# Response of the Shraiman–Siggia spiral to doping, stiffness, coupling and hole mass

## Model

Take a square-lattice model of a lightly doped copper-oxide plane of the La$_{2-x}$Sr$_x$CuO$_4$ kind, with lattice constant $a$ and $x$ holes per site. The premises are:

- The temperature is zero, and the hole density $n=x/a^2$ is held uniform.
- The staggered magnetisation is a classical unit vector $(\cos\mathbf Q\cdot\mathbf r,\ \sin\mathbf Q\cdot\mathbf r,\ 0)$, treated in the continuum. Néel order is $Q=0$, and a spiral has pitch $L=2\pi/Q$.
- The twist costs $\rho_sQ^2/2$ per area, where $\rho_s$ is the spin stiffness.
- The holes fill two parabolic pockets $\nu=1,2$ of mass $m$, centred at $(\pi/2a)(1,\pm1)$. Each pocket has two pseudospin bands.
- The twist shifts these two bands by $\mp gQ_\nu$, where $g>0$ and $Q_\nu$ is the component of $\mathbf Q$ along the diagonal of pocket $\nu$. Thus $Q^2=Q_1^2+Q_2^2$.
- The holes have no other interaction, and $\rho_s$, $g$ and $m$ do not depend on $x$.

## Instability and ground state

Each band has the constant density of states $N=m/(2\pi\hbar^2)$ per area, so a band with density $n_b$ has kinetic energy $n_b^2/(2N)$. Write the densities of the bands shifted by $\mp gQ_\nu$ as $(n_\nu\pm p_\nu)/2$, with $n_1+n_2=n$ and polarisation $|p_\nu|\le n_\nu$. The energy per area is

$$E=\frac{\rho_sQ^2}{2}+\sum_\nu\left[\frac{n_\nu^2+p_\nu^2}{4N}-gQ_\nu p_\nu\right].$$

For a small twist, $4Ng|Q_\nu|<n$, all four bands stay occupied. The minimum lies at $n_\nu=n/2$ and $p_\nu=2NgQ_\nu$, which gives

$$E=\frac{n^2}{8N}+\left(\frac{\rho_s}{2}-\frac{mg^2}{2\pi\hbar^2}\right)Q^2 .$$

Néel order is therefore unstable when

$$\lambda\equiv\frac{mg^2}{\pi\hbar^2\rho_s}>1 .$$

This criterion is the same for every $n>0$, because $N$ does not depend on the filling.

To find the ground state, minimise over $\mathbf Q$ first. This gives the balance $\rho_sQ_\nu=gp_\nu$ and

$$E=\frac{1}{4N}\sum_\nu\left[n_\nu^2+(1-\lambda)p_\nu^2\right].$$

For $\lambda<1$ the polarisations vanish. For $\lambda>1$ they saturate, $|p_\nu|=n_\nu$, and $E=(2-\lambda)(n_1^2+n_2^2)/(4N)$. If $\lambda<2$, the pockets share the holes equally, so $|Q_1|=|Q_2|$ and $\mathbf Q$ lies along a lattice axis. If $\lambda>2$, all holes enter one band of one pocket, and $\mathbf Q$ lies along that pocket's diagonal.

| Range | State | $Q$ | $E$ |
|---|---|---|---|
| $\lambda<1$ | Néel | $0$ | $n^2/(8N)$ |
| $1<\lambda<2$ | axial spiral | $gn/(\sqrt2\,\rho_s)$ | $(2-\lambda)n^2/(8N)$ |
| $\lambda>2$ | diagonal spiral | $gn/\rho_s$ | $(2-\lambda)n^2/(4N)$ |

The last energy is concave in $n$, so the diagonal spiral relies on the premise of uniform density.

## Question

Set $x$ = 0.03 and assume $a$ = 0.4 nm, $\rho_s$ = 25 meV, $g$ = 70 meV nm and $m$ = 3 electron masses. All numbers below belong to this model. The reference state has $\lambda$ = 2.46 and is a diagonal spiral with $Q_{\rm ref}$ = 0.525 nm$^{-1}$.

How do the size and direction of $\mathbf Q$ respond to each of these changes, made separately?

1. The doping is halved.
2. The stiffness is multiplied by 1.1.
3. The stiffness is multiplied by 1.5.
4. The coupling $g$ is multiplied by 1.1.
5. The coupling is halved.
6. The mass is doubled.
7. The mass is halved.

## Prediction by reasoning

First use $\lambda\propto mg^2/\rho_s$ to find the state. Then use the balance $\rho_sQ_\nu=gp_\nu$ to find the twist.

**Doping (1).** The value of $\lambda$ is unchanged, so the spiral stays diagonal. Half as many holes drive the twist, so $Q$ halves and the pitch doubles.

**Stiffness (2, 3).** A stiffer magnet twists less. The smaller increase leaves $\lambda>2$, so $Q$ falls as $1/\rho_s$. The larger increase puts $\lambda$ between 1 and 2. The spiral then turns to an axis, and $Q$ loses a further factor $\sqrt2$.

**Coupling (4, 5).** A stronger coupling keeps the state diagonal and raises $Q$ in proportion to $g$. Halving $g$ divides $\lambda$ by 4, which takes it below 1 and restores Néel order.

**Mass (6, 7).** The mass is absent from the balance, so heavier holes that already occupy one band leave $Q$ unchanged. Lighter holes pay more kinetic energy for sharing a band. At half the mass $\lambda$ lies between 1 and 2, and the holes spread over both pockets. Each component has size $gn/(2\rho_s)$, so $Q$ falls by a factor $\sqrt2$.

## Calculation

| Change | $\lambda$ | State | $Q$ (nm$^{-1}$) | $Q/Q_{\rm ref}$ | $L$ (nm) |
|---|---|---|---|---|---|
| reference | 2.46 | diagonal | 0.525 | 1 | 12.0 |
| 1 | 2.46 | diagonal | 0.263 | 0.500 | 23.9 |
| 2 | 2.23 | diagonal | 0.477 | 0.909 | 13.2 |
| 3 | 1.64 | axial | 0.247 | 0.471 | 25.4 |
| 4 | 2.97 | diagonal | 0.578 | 1.10 | 10.9 |
| 5 | 0.614 | Néel | 0 | 0 | no spiral |
| 6 | 4.91 | diagonal | 0.525 | 1 | 12.0 |
| 7 | 1.23 | axial | 0.371 | 0.707 | 16.9 |

The spiral turns to an axis at $\lambda=2$. Starting from the reference state, this takes a factor 1.23 in stiffness, 0.902 in coupling or 0.814 in mass. Néel order returns at $\lambda=1$, which takes a factor 2.46 in stiffness, 0.638 in coupling or 0.407 in mass. The wavevector jumps at both boundaries, whereas a change of doping rescales it continuously and crosses neither.

The wavevector drops in two jumps, from the diagonal to the axial spiral and then to Néel order, as the stiffness rises or as the coupling or the mass falls. Each curve shows $Q/Q_{\rm ref}$ when one parameter is multiplied by a factor $f$ and the others keep their reference values, so that all meet at $f=1$, where $\lambda$ = 2.46. The doping gives an unbroken straight line, with which the coupling curve coincides above $f$ = 0.902, while the mass curve stays flat above $f$ = 0.814.

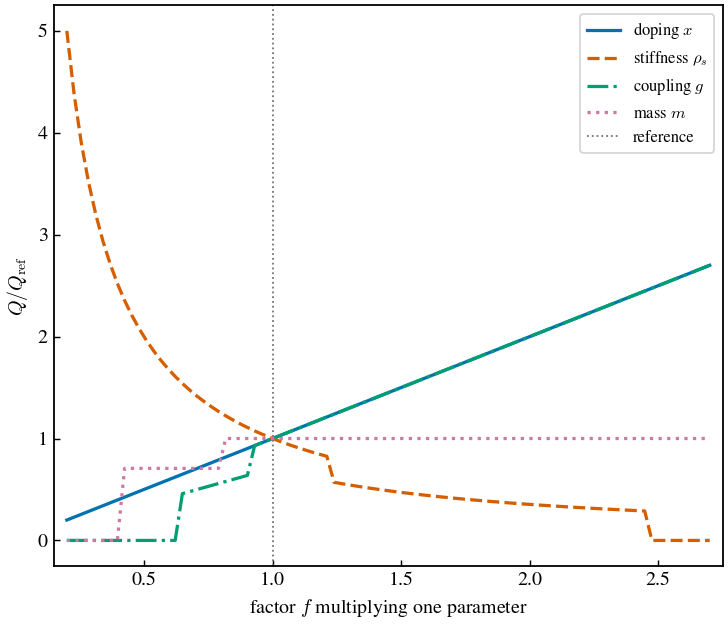

